Dear colleague,

An interface centre that can be positive, neutral or negative is neutral with a probability fixed by its two levels, the Fermi level and the temperature. I derive this probability and its maximum below, show how you can recover both levels from it, and evaluate the result for a model of the Pb0 centre on Si(100).

1. Premises and conventions

I write q for the positive elementary charge, k for the Boltzmann constant, T > 0 for the temperature and E_F for the Fermi level, that is, the electrochemical potential of the electrons. One-electron energies are measured upward from the silicon valence-band edge at the interface. With this zero, a change of band bending appears as a change of E_F, and I treat E_F as the independent variable that you set with the gate. Four premises define the model.

Premise A, the states. The centre has one localized orbital, which holds n = 0, 1 or 2 electrons. The empty centre has charge +q and one state. The singly occupied centre is neutral and has two states, spin up and spin down, which form a doublet. The doubly occupied centre has charge −q and, by the Pauli principle, one state, the spin singlet. The centre thus has four states and its charge is q(1 − n). It is called amphoteric because the neutral centre can both give up an electron, as a donor, and take one up, as an acceptor.

Premise B, the energies. The positive, neutral and negative centres have total energies W₊, W₀ and W₋, each including the relaxation of the surrounding atoms for that charge. The magnetic field is zero, except in Section 6, so both neutral states have the energy W₀. Any vibrational contribution to the statistical weight is taken to be the same for all four states, so that it cancels from the probabilities.

Premise C, equilibrium. The centre exchanges energy and electrons with the silicon and is in equilibrium with it. The energies of centre and silicon add. The silicon is a reservoir, meaning that its T and E_F are unchanged by the exchange with one centre.

Premise D, independence. There are N identical centres per unit area. Their energies depend neither on E_F nor on the occupation of other centres.

The two levels are the energies needed to add the first and the second electron:

E₁ = W₀ − W₊ for the (+/0) transition,
E₂ = W₋ − W₀ for the (0/−) transition.   (1)

These are differences of energy, and no spin entropy is absorbed in them. I also define their separation, the correlation energy U, and their midpoint E_m:

U = E₂ − E₁,   E_m = (E₁ + E₂)/2.   (2)

The premises allow either sign of U.

2. The weight of one state

Regard one centre and the reservoir together as an isolated system with energy E_tot and electron number n_tot. In equilibrium all microstates of this system are equally probable. If the centre is in one definite state s, with energy W_s and n_s electrons, the reservoir has the energy E_tot − W_s and n_tot − n_s electrons. The probability of s is therefore proportional to the number of reservoir microstates with that energy and that electron number. By Boltzmann's relation this number is exp(S/k), where S is the entropy of the reservoir.

At fixed volume the fundamental relation of thermodynamics for the reservoir reads T dS = dE − E_F dn. Premise C keeps T and E_F constant while the energy W_s and the n_s electrons are removed, so the relation integrates to

S(E_tot − W_s, n_tot − n_s) = S(E_tot, n_tot) − (W_s − n_s E_F)/T.   (3)

The first term on the right is the same for every state of the centre and drops out on normalization. What remains is the Gibbs weight:

probability of s ∝ exp[−(W_s − n_s E_F)/kT].   (4)

This weight belongs to a single state. A charge state that comprises several states receives the sum of their weights.

3. The neutral fraction

A common factor in all weights has no effect on the probabilities, so I divide each weight by that of the empty centre. From (1), W₀ − W₊ = E₁ and W₋ − W₊ = E₁ + E₂. The weights of the three charge states are then

w₊ = 1,
w₀ = 2 exp[(E_F − E₁)/kT],
w₋ = exp[(2E_F − E₁ − E₂)/kT].   (5)

The factor 2 in w₀ counts the two members of the doublet. The term 2E_F in w₋ arises because the negative centre has taken two electrons from the reservoir. The sum of the weights is the grand partition function

Z = 1 + 2 exp[(E_F − E₁)/kT] + exp[(2E_F − E₁ − E₂)/kT],   (6)

and the probabilities of the three charge states are

p₊ = w₊/Z,   p₀ = w₀/Z,   p₋ = w₋/Z.   (7)

They add up to 1. By Premise D each centre has these same probabilities, so p₀ is also the mean fraction of neutral centres, and their mean number per unit area is N p₀.

In the ratio of two probabilities Z cancels. Dividing w₊ and w₋ by w₀ gives

p₊/p₀ = (1/2) exp[(E₁ − E_F)/kT],
p₋/p₀ = (1/2) exp[(E_F − E₂)/kT].   (8)

In the second ratio the exponent is (2E_F − E₁ − E₂) − (E_F − E₁) = E_F − E₂, divided by kT. Now divide the normalization p₊ + p₀ + p₋ = 1 by p₀, which gives 1/p₀ = 1 + p₊/p₀ + p₋/p₀, and insert (8). The neutral fraction is

p₀ = 1/[1 + (1/2) exp((E₁ − E_F)/kT) + (1/2) exp((E_F − E₂)/kT)].   (9)

The second term in the denominator describes the loss of neutral centres to the positive state as E_F falls, and the third their loss to the negative state as E_F rises. Both carry the factor 1/2, because each compares one charged state with two neutral ones.

The same factor decides where neighbouring charge states are equally populated. Setting each ratio in (8) equal to 1, we find p₊ = p₀ at E_F = E₁* and p₋ = p₀ at E_F = E₂*, where

E₁* = E₁ − kT ln 2,   E₂* = E₂ + kT ln 2.   (10)

The spin entropy k ln 2 of the doublet lowers the free energy of the neutral centre by kT ln 2, and this moves the first crossing down and the second up. If you prefer to quote these crossing points as the levels, (9) becomes

p₀ = 1/[1 + exp((E₁* − E_F)/kT) + exp((E_F − E₂*)/kT)].   (11)

Equations (9) and (11) are the same function. The factors 1/2 go with the unstarred levels, and they are already contained in the starred ones.

4. The maximum

To find the largest neutral fraction at fixed T, measure the Fermi level from the midpoint and introduce two dimensionless quantities,

x = (E_F − E_m)/kT,   u = U/(2kT).   (12)

Since E₁ = E_m − U/2 and E₂ = E_m + U/2, the exponents in (9) are

(E₁ − E_F)/kT = −u − x,   (E_F − E₂)/kT = −u + x.

The two exponentials share the factor exp(−u), and the remainder, [exp(−x) + exp(x)]/2, is cosh x. Hence

p₀ = 1/[1 + exp(−u) cosh x].   (13)

The function cosh x is even, takes its least value 1 at x = 0, and increases without bound as |x| grows. The neutral fraction is therefore symmetric about E_m, has a single maximum there, and falls monotonically to zero on both sides. Putting x = 0 and restoring the definition of u gives

p_max = 1/[1 + exp(−(E₂ − E₁)/(2kT))],   reached at E_F = (E₁ + E₂)/2.   (14)

The exponent contains half the level separation because, with the Fermi level at the midpoint, handing an electron to the reservoir costs E_F − E₁ = U/2, and taking one from it costs E₂ − E_F = U/2. No degeneracy factor is left, because two charged states of equal weight now compete with two neutral states of equal weight. To observe the maximum you must be able to bring the Fermi level to E_m.

The charged fractions follow in the same variables. The weights (5) are 1, 2 exp(u + x) and exp(2x), so that

Z = 2 exp(x) [exp(u) + cosh x],

p₊ = exp(−x)/(2[exp(u) + cosh x]),
p₋ = exp(x)/(2[exp(u) + cosh x]).   (15)

Reflection about E_m exchanges p₊ and p₋. At the midpoint each equals 1/(2[1 + exp(u)]), which is half of 1 − p_max.

Equation (14) distinguishes three cases. For U > 0 the maximum exceeds 1/2, and it tends to 1 as U/kT → ∞. For U < 0 it lies below 1/2 and tends to 0 as U/kT → −∞, so that the charged centres together outnumber the neutral ones at every Fermi level. For U = 0 it equals 1/2.

The last case gives an independent check of the counting. With U = 0 the second electron costs as much as the first, and Z = [1 + exp(x)]² is the product of two identical factors, one for each spin direction. Each spin state is then filled independently with the Fermi probability f = 1/[1 + exp(−x)]. The probability that one is filled and the other empty is 2f(1 − f) = 1/(1 + cosh x), which is (13) at u = 0.

5. The width of the curve and the recovery of the levels

Let P be a chosen value of the neutral fraction, with 0 < P ≤ p_max. Solving (13) for cosh x shows that p₀ = P at

E_F = E_m ± kT arcosh[exp(u) (1/P − 1)],   (16)

where arcosh z = ln[z + √(z² − 1)] for z ≥ 1. Between these two Fermi levels p₀ exceeds P.

For the half-height points take P = p_max/2. Then 1/P − 1 = 1 + 2 exp(−u) by (14), and the argument in (16) becomes exp(u) + 2. The full width at half maximum, on the E_F axis, is

Γ = 2kT arcosh[exp(u) + 2].   (17)

This relation can be inverted. Taking the hyperbolic cosine gives exp(u) = cosh(Γ/(2kT)) − 2, and therefore

U = 2kT ln[cosh(Γ/(2kT)) − 2],
E₁ = E_m − U/2,   E₂ = E_m + U/2.   (18)

Suppose that you have a signal proportional to p₀, recorded against E_F over a range that includes both half-height points. Their mean is E_m and their separation is Γ, so (18) gives you both levels. Neither N nor the constant of proportionality is needed, because both cancel from the ratio of the signal to its maximum.

The upper half-height point lies above E₂*, and the lower one below E₁*, by a distance δ that we can bound. Subtracting E₂* = E_m + kT(u + ln 2) from the upper half-height point E_m + Γ/2 gives

δ = kT ln[(z + √(z² − 1))/(2 exp(u))],   with z = exp(u) + 2.

By symmetry the lower half-height point lies the same distance below E₁*. For z > 1 we have z − 1 < √(z² − 1) < z. The numerator inside the logarithm thus lies between 2 exp(u) + 3 and 2 exp(u) + 4. The lower bound makes δ positive. The upper bound, together with ln(1 + y) < y for y > 0, gives δ < 2kT exp(−u). Altogether,

Γ = U + 2kT ln 2 + 2δ,   0 < δ < 2kT exp(−u).   (19)

As U/kT → ∞ at fixed T, the width exceeds the level separation by 2kT ln 2, which is the contribution of the doublet entropy on the two flanks.

6. The spin response measures p₀

The equilibrium spin susceptibility is a signal of the kind just required. To show this, add one premise: in a magnetic field B the two neutral states have moments +gμ_B/2 and −gμ_B/2 along the field, and energies W₀ − gμ_B B/2 and W₀ + gμ_B B/2 respectively. Here μ_B is the Bohr magneton and g is a constant for the chosen field direction. The two charged states have no spin, and their energies are taken to be unchanged.

With b = gμ_B B/(2kT), the rule (4) gives the neutral states the weights exp(u + x + b) and exp(u + x − b). The partition function becomes

Z(B) = 2 exp(x) [exp(u) cosh b + cosh x].

The mean moment m of a centre is gμ_B/2 times the difference of the two neutral weights, divided by Z(B):

m = (gμ_B/2) exp(u) sinh b/[exp(u) cosh b + cosh x].   (20)

At b = 0 the function sinh b vanishes and has slope 1, while cosh b equals 1. Differentiating (20) there, with db/dB = gμ_B/(2kT), and using (13), we obtain for the moment per unit area

d(Nm)/dB at B = 0 equals N p₀ (gμ_B)²/(4kT).   (21)

This is Curie's law for N p₀ spins 1/2 per unit area. At fixed temperature the zero-field spin susceptibility of the centres follows (9) as a function of E_F.

7. The charge response of the same centres

The mean number of electrons on a centre is ⟨n⟩ = p₀ + 2p₋ = 1 + p₋ − p₊. With (15),

⟨n⟩ = 1 + sinh x/[exp(u) + cosh x].   (22)

The charge per unit area is σ = qN(1 − ⟨n⟩). It is positive below E_m, zero at E_m and negative above it. The Fermi level of zero net charge is thus the one at which the spin density is largest.

Let ψ be the electrostatic potential at the interface relative to the silicon bulk. An increase dψ lowers the band edge and both levels by q dψ, so on our energy scale E_F rises by q dψ. For changes slow enough that Premise C holds at each step, the capacitance of the centres per unit area is C = −dσ/dψ = q²N d⟨n⟩/dE_F. Apply the quotient rule to (22), use cosh²x − sinh²x = 1, and abbreviate a = exp(u). The result is

C = (q²N/kT) (1 + a cosh x)/(a + cosh x)².   (23)

Since ⟨n⟩ runs from 0 to 2, the integral of (23) over the whole E_F axis is 2q²N: each centre contributes two electrons to the charge response, although it carries at most one unpaired spin.

At the midpoint the last factor in (23) reduces to 1/(1 + a), which is 1 − p_max. Hence

C(E_m) = (q²N/kT)(1 − p_max).   (24)

To locate the peaks of C, put z = cosh x ≥ 1 and differentiate:

d/dz [(1 + az)/(a + z)²] = (a² − 2 − az)/(a + z)³.

The numerator decreases with z and has the value (a − 2)(a + 1) at z = 1. For a ≤ 2 it is nowhere positive, and C has a single peak at E_m. For a > 2, that is, for U > 2kT ln 2, it changes sign at z = a − 2/a. In that case C has a local minimum at E_m and two peaks, at

E_F = E_m ± kT arcosh(a − 2/a).   (25)

At these points 1 + az = a² − 1 and a + z = 2(a² − 1)/a. Inserting these values in (23) and (13) gives

C_peak = q²N/(4kT[1 − exp(−2u)]),
p₀ at the peaks = 1/(2[1 − exp(−2u)]).   (26)

As u → ∞, arcosh(a − 2/a) − (u + ln 2) tends to zero, so the peaks approach E₁* and E₂*, and the neutral fraction there approaches 1/2. In this limit the two capacitance peaks sit at the half-height points of the single spin curve.

8. Numerical illustration: a model Pb0 centre on Si(100)

Take T = 300 K and describe the Pb0 centre by Premises A to D. For the silicon band gap I use the compiled value 1.12 eV at this temperature (listed by Wing, 2021). As assumed parameters of the model I take E₁ = 0.25 eV and E₂ = 0.85 eV above the valence-band edge, both inside the gap, and an assumed density N = 10¹² cm⁻². All results that follow belong to this model.

The thermal energy is kT = 25.85 meV. From (2) and (12), U = 0.60 eV, E_m = 0.55 eV and u = 11.60. Equations (5) to (7) give these populations:

E_F = 0.15 eV:   p₊ = 0.960,   p₀ = 0.040116,   p₋ = 3.49 × 10⁻¹⁴
E_F = 0.25 eV:   p₊ = 0.333,   p₀ = 0.666667,   p₋ = 2.78 × 10⁻¹¹
E_F = 0.55 eV:   p₊ = 4.56 × 10⁻⁶,   p₀ = 0.999991,   p₋ = 4.56 × 10⁻⁶
E_F = 0.85 eV:   p₊ = 2.78 × 10⁻¹¹,   p₀ = 0.666667,   p₋ = 0.333
E_F = 0.95 eV:   p₊ = 3.49 × 10⁻¹⁴,   p₀ = 0.040116,   p₋ = 0.960

With the Fermi level on either level, the neutral fraction is 2/3 to the figures shown, because two neutral states compete with one charged state of the same weight. Equal populations occur at the crossing points (10), which are displaced by kT ln 2 = 17.9 meV to E₁* = 0.2321 eV and E₂* = 0.8679 eV.

The maximum (14) is p_max = 0.9999909. The charged fraction left at the midpoint is 9.12 × 10⁻⁶, shared equally between positive and negative centres. By (16), the neutral fraction exceeds P = 0.99 for Fermi levels between 0.351 eV and 0.749 eV.

The width (17) is Γ = 0.6358 eV, and both half-height points lie inside the gap. They are δ = 4.72 × 10⁻⁷ eV outside the crossing points, within the bound (19). If you read them directly as E₁ and E₂, you would overestimate U by 35.8 meV, whereas (18) returns the assumed levels.

Since U > 2kT ln 2, the capacitance has two peaks. By (25) they lie at 0.2321 eV and 0.8679 eV. By (26) each has the height C_peak/q² = 9.67 × 10¹² eV⁻¹ cm⁻², and the spin density there is N p₀ = 5.00 × 10¹¹ cm⁻². At the midpoint between the peaks, (24) gives C/q² = 3.53 × 10⁸ eV⁻¹ cm⁻², while the spin density reaches its maximum, N p_max = 1.00 × 10¹² cm⁻².

The response of the centres divided by its peak value, p₀/p_max from (13) for the spin and C/C_peak from (23) for the charge, is plotted against E_F across the gap for T = 300 K, E₁ = 0.25 eV and E₂ = 0.85 eV. The spin response forms one broad plateau centred on E_m, whereas the capacitance is appreciable only on the two flanks of that plateau. Its peaks lie at the half-height points of the spin curve, displaced outward from E₁ and E₂ by kT ln 2 = 17.9 meV.

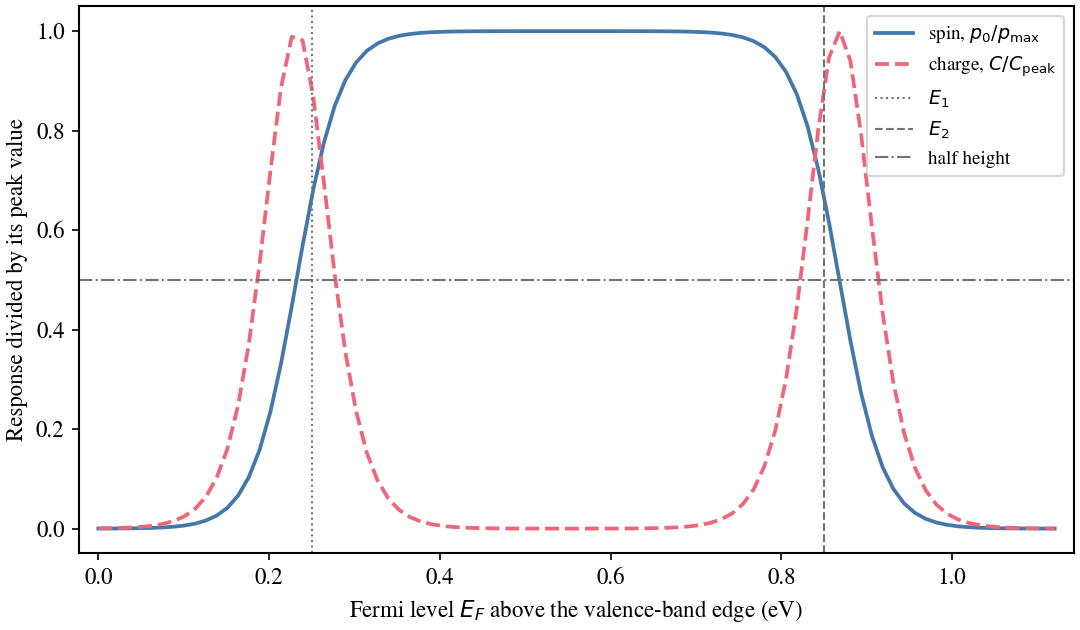

